\section*{Electromechanical coupling of a biased capacitive transducer: margin comments}

\paragraph{1. What is being claimed.} A plate on a spring is pulled a distance $x$ towards a fixed electrode by a bias voltage $V$. The initial gap is $g_0$. The coupling factor of this transducer, without and with a parasitic capacitance $C_p$ across its terminals, is
\begin{equation}
K_0^2=\frac{2x}{g_0-x},\qquad K^2=\frac{C\,K_0^2}{C+C_p\,(1-K_0^2)},
\label{eq:claim}
\end{equation}
where $C$ is the capacitance of the moving gap at the bias point, with the plate clamped there. The premises are:
\begin{itemize}
\item The plates are rigid, parallel and perfectly conducting, with area $A$ and vacuum between them. Fringing fields are left out, so $C(x)=\varepsilon_0A/(g_0-x)$.
\item The spring is linear with constant $k>0$ and relaxed at $x=0$. The static load is the electrostatic force alone.
\item $C_p$ is constant and in parallel with the gap.
\item Signals are small and slow: equations are linearised about the bias point, and inertia and damping are left out.
\end{itemize}
Displacements and forces count as positive towards the fixed electrode.

\paragraph{2. Why the force has a plus sign.} Hold the charge $Q$ on the gap fixed, so that no source does work. The force is then minus the gradient of the stored energy:
\begin{equation}
F=-\frac{\partial}{\partial x}\frac{Q^2}{2C}=\frac{Q^2}{2C^2}\frac{dC}{dx}=\frac{V^2}{2}\frac{dC}{dx}=\frac{CV^2}{2(g_0-x)}.
\label{eq:force}
\end{equation}
The last step uses $dC/dx=C/(g_0-x)$. The force depends on the present state alone, so the expression in $V$ also holds when a source fixes the voltage. Differentiating $CV^2/2$ at constant $V$ and adding a minus sign would give the wrong direction, because it omits the work of the source.

\paragraph{3. Where the bias voltage goes.} Static balance, $kx=F$, reads
\begin{equation}
kx=\frac{CV^2}{2(g_0-x)}\quad\Longleftrightarrow\quad V^2=\frac{2k\,x\,(g_0-x)^2}{\varepsilon_0A}.
\label{eq:balance}
\end{equation}
This relation will remove $V$, $k$ and $A$ from $K_0^2$ and leave a ratio of lengths.

\paragraph{4. One coefficient appears twice.} Let $v$, $\xi$, $q$ and $f$ be the small changes of voltage, displacement, total terminal charge and external force. The total charge is $(C+C_p)V$, and its first-order change is
\begin{equation}
q=(C+C_p)\,v+n\,\xi,\qquad n=V\frac{dC}{dx}=\frac{CV}{g_0-x}.
\label{eq:charge}
\end{equation}
The electrostatic force \eqref{eq:force} changes by $(\partial F/\partial V)\,v+(\partial F/\partial x)\,\xi$. The first derivative is $CV/(g_0-x)$, the same $n$. For the second, write $F=\varepsilon_0AV^2/[2(g_0-x)^2]$ and differentiate:
\begin{equation}
k_e=\frac{\partial F}{\partial x}=\frac{\varepsilon_0AV^2}{(g_0-x)^3}=\frac{CV^2}{(g_0-x)^2}=\frac{n^2}{C}.
\label{eq:ke}
\end{equation}
Force balance for the changes, $k\xi=nv+k_e\xi+f$, becomes
\begin{equation}
f=(k-k_e)\,\xi-n\,v.
\label{eq:mech}
\end{equation}
At constant voltage the spring is thus softened from $k$ to $k-k_e$. Inserting \eqref{eq:balance} into \eqref{eq:ke} gives
\begin{equation}
\frac{k_e}{k}=\frac{2x}{g_0-x}.
\label{eq:ratio}
\end{equation}

\paragraph{5. What ``coupling'' means here.} Define the clamped capacitance $C^S=q/v$ at $\xi=0$ and the free capacitance $C^T=q/v$ at $f=0$. The convention is
\begin{equation}
K^2=1-\frac{C^S}{C^T}.
\label{eq:def}
\end{equation}
For $k>k_e$ this is an energy fraction, as a cycle of three stages shows.
\begin{enumerate}
\item With $f=0$, raise the signal voltage from $0$ to $v_1$. The signal work put in is $\int v\,dq=\tfrac12C^Tv_1^2$, and by \eqref{eq:mech} the plate moves to $\xi_1=nv_1/(k-k_e)$.
\item Clamp the plate and return the signal voltage to zero. The work $\tfrac12C^Sv_1^2$ is recovered electrically.
\item At $v=0$, let the plate return slowly to $\xi=0$ against an external holder. It delivers the mechanical work
\begin{equation}
\tfrac12(k-k_e)\,\xi_1^2=\frac{n^2v_1^2}{2(k-k_e)}.
\label{eq:work}
\end{equation}
\end{enumerate}
Comment 6 shows that \eqref{eq:work} equals $\tfrac12(C^T-C^S)v_1^2$. Its ratio to the signal work of stage 1 is therefore \eqref{eq:def}. The bias source also exchanges energy $V\!\int dq$ in the separate stages, but the charge returns to its starting value, so this contribution sums to zero over the cycle.

\paragraph{6. The free capacitance.} Clamping gives $C^S=C+C_p$ directly from \eqref{eq:charge}. For the free plate, \eqref{eq:mech} with $f=0$ gives $\xi=nv/(k-k_e)$, and \eqref{eq:charge} becomes
\begin{equation}
C^T=C+C_p+\frac{n^2}{k-k_e}.
\label{eq:free}
\end{equation}
The last term is $C^T-C^S$, which completes the energy argument.

\paragraph{7. The cancellation behind $K_0^2$.} Set $C_p=0$ and use $n^2=Ck_e$ from \eqref{eq:ke}:
\begin{equation}
K_0^2=\frac{n^2/(k-k_e)}{C+n^2/(k-k_e)}=\frac{Ck_e}{C(k-k_e)+Ck_e}=\frac{k_e}{k}=\frac{2x}{g_0-x}.
\label{eq:K0}
\end{equation}
The denominator contains the softened stiffness $k-k_e$, and the motional term restores precisely the part that softening removed. If softening were dropped from \eqref{eq:mech}, the result would be $k_e/(k+k_e)$ instead.

\paragraph{8. Why the value 1 belongs to pull-in.} Differentiate \eqref{eq:balance}:
\begin{equation}
\frac{d(V^2)}{dx}=\frac{2k}{\varepsilon_0A}\,(g_0-x)(g_0-3x).
\label{eq:pull}
\end{equation}
The voltage that balances the spring rises up to $x=g_0/3$ and falls beyond it. The stiffness at constant voltage, $k-k_e=k(g_0-3x)/(g_0-x)$, vanishes at the same point, which is pull-in. Substituting $x=g_0/3$ in \eqref{eq:balance} gives
\begin{equation}
V_{\mathrm{PI}}^2=\frac{8kg_0^3}{27\,\varepsilon_0A}.
\label{eq:VPI}
\end{equation}
On the stable branch $0\le x<g_0/3$, $K_0^2$ rises from 0 and tends to 1. The value 1 is a limit, since $C^T$ diverges there.

\paragraph{9. Adding the parasitic capacitance.} From \eqref{eq:K0}, $k_e=K_0^2k$, so the motional term is
\begin{equation}
\frac{n^2}{k-k_e}=\frac{Ck_e}{k-k_e}=\frac{C\,K_0^2}{1-K_0^2}.
\label{eq:motional}
\end{equation}
$C_p$ does not alter it, because the parasitic capacitor exerts no force on the plate. It enters $C^S$ and $C^T$ equally, and \eqref{eq:def} gives
\begin{equation}
K^2=\frac{C K_0^2/(1-K_0^2)}{C+C_p+C K_0^2/(1-K_0^2)}=\frac{C K_0^2}{C+C_p(1-K_0^2)}.
\label{eq:K}
\end{equation}
The second form follows on multiplying numerator and denominator by $1-K_0^2$. For $0<K_0^2<1$ and $C_p>0$ the denominator exceeds $C$, so $K^2<K_0^2$. As pull-in is approached, the factor $1-K_0^2$ removes the parasitic term, and $K^2$ also tends to 1 for any fixed $C_p$.

\paragraph{10. A second route, through stiffness.} Isolate the terminals, so that $q=0$. Then \eqref{eq:charge} gives $v=-n\xi/(C+C_p)$, and \eqref{eq:mech} gives the stiffness
\begin{equation}
k_Q=k-k_e+\frac{n^2}{C+C_p}.
\label{eq:kQ}
\end{equation}
Comparison with \eqref{eq:free} shows $k_Q/(k-k_e)=C^T/C^S$, hence $K^2=1-(k-k_e)/k_Q$. For $C_p=0$ the isolated stiffness is $k$ itself: at fixed charge the force between the plates does not depend on the gap.

\paragraph{11. Numbers for a silicon ultrasonic cell.} Model the cell as a square silicon plate that moves as a piston and meets the premises above. The side is 30 $\mu$m, the vacuum gap is $g_0=100$ nm and the bias is $V=7$ V. The spring constant $k=2000$ N/m and the parasitic capacitance $C_p=0.05$ pF are assumed, so the results are those of the model. Equation \eqref{eq:VPI} gives $V_{\mathrm{PI}}=8.62$ V, which lies above the bias. With $u=x/g_0$, balance \eqref{eq:balance} becomes
\begin{equation}
u(1-u)^2=\frac{\varepsilon_0AV^2}{2kg_0^3}=0.0976.
\label{eq:cubic}
\end{equation}
The left side increases on $0<u<1/3$, so there is one stable root, $u=0.129$. It follows that
\begin{equation}
x=12.9\ \mathrm{nm},\qquad C=0.0914\ \mathrm{pF},\qquad K_0^2=0.295.
\label{eq:numbers}
\end{equation}
Equation \eqref{eq:K} then gives
\begin{equation}
K^2=0.213.
\label{eq:final}
\end{equation}
In this model the parasitic capacitance lowers the coupling factor by 27.8 per cent of its value without $C_p$.

How does the loss of coupling to the parasitic capacitance change as the plate is pulled towards pull-in? The plot shows $K^2$ against the static displacement $x$ on the stable branch for three values of $C_p$, with the side of 30 $\mu$m and the gap of 100 nm held fixed and the bias following from \eqref{eq:balance}. A larger $C_p$ lowers the curve between the end points, but all three curves meet at 1 as $x$ tends to $g_0/3$.

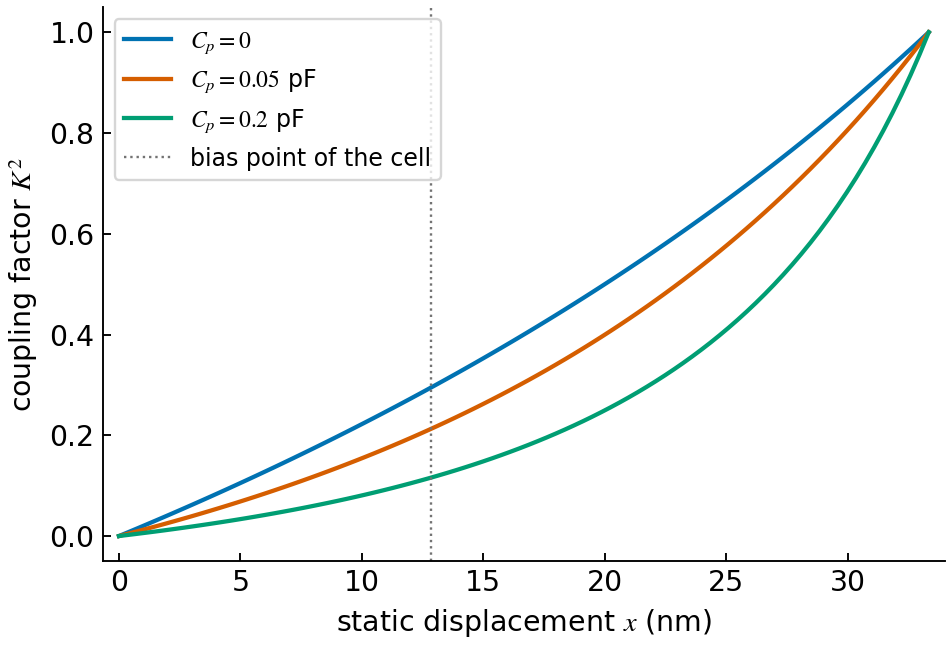

